# Choose a film thickness that keeps dislocations out

**The need.** A crystalline film grows on a thick substrate that compresses it by 2% in the plane. The film must have no energetic reason to form misfit dislocations, the line defects that would relieve this compression. That must hold for both core radii drawn below, and still hold if the film stress turns out 15% higher than calculated. Available thicknesses are 15, 20, 30 and 50 Å. Choose the thickest that qualifies.

The curves come from an elastic model with round parameters typical of tetrahedral semiconductors, not from one particular material.

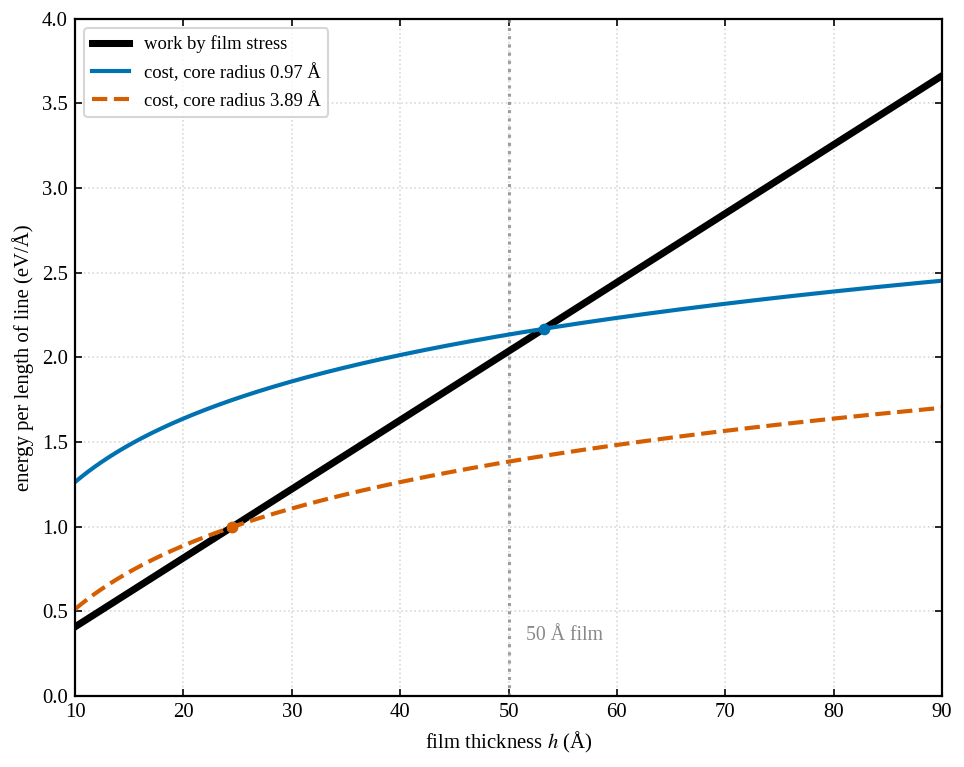

## Why a thin film can stay coherent

A dislocation pays for itself where the black line lies above the cost curve. The black line is the work done by the film stress when a dislocation forms. The stress acts through the whole film height, so doubling the thickness doubles the work.

The cost grows differently. Strain around a dislocation falls as $1/r$ with distance $r$, so its energy density falls as $1/r^2$. Integrated over rings of circumference $2\pi r$, this gives a logarithm: every doubling of thickness adds the same energy. Check it on either cost curve, from 20 to 40 Å and again from 40 to 80 Å. Each step adds slightly less than 0.4 eV/Å.

To the left of a coloured dot, the work cannot cover the cost, and the film is stable against this dislocation. To the right, it can.

## Making the choice

The core radius, where the elastic integral begins, is poorly known. Find 30 and 50 Å on the axis: at both, the black line runs between the two cost curves. The verdict there depends on the core radius, so both thicknesses are out.

The dashed curve now sets the limit. Raising the stress by 15% multiplies the work by 1.15 and leaves the cost unchanged:

| Thickness | Work | Work × 1.15 | Dashed cost |
|---|---:|---:|---:|
| 20 Å | 0.81 | 0.93 | 0.89 |
| 15 Å | 0.61 | 0.70 | 0.73 |

All energies are in eV/Å. The 20 Å film passes at the calculated stress but fails with the allowance.

**Choose 15 Å.** Its energy margin at the calculated stress is $0.73-0.61=0.12$ eV/Å, so the stress could rise by about $0.12/0.61\approx20\%$ before a dislocation paid for itself. The margin in thickness is the horizontal distance from 15 Å to the orange dot.

These margins belong to the model, which treats the dislocation as a screw in an isotropic solid. Including the omitted edge part would raise the cost; elastic anisotropy could lower it. Use 15 Å as the first thickness to test, not as a guarantee of a dislocation-free film.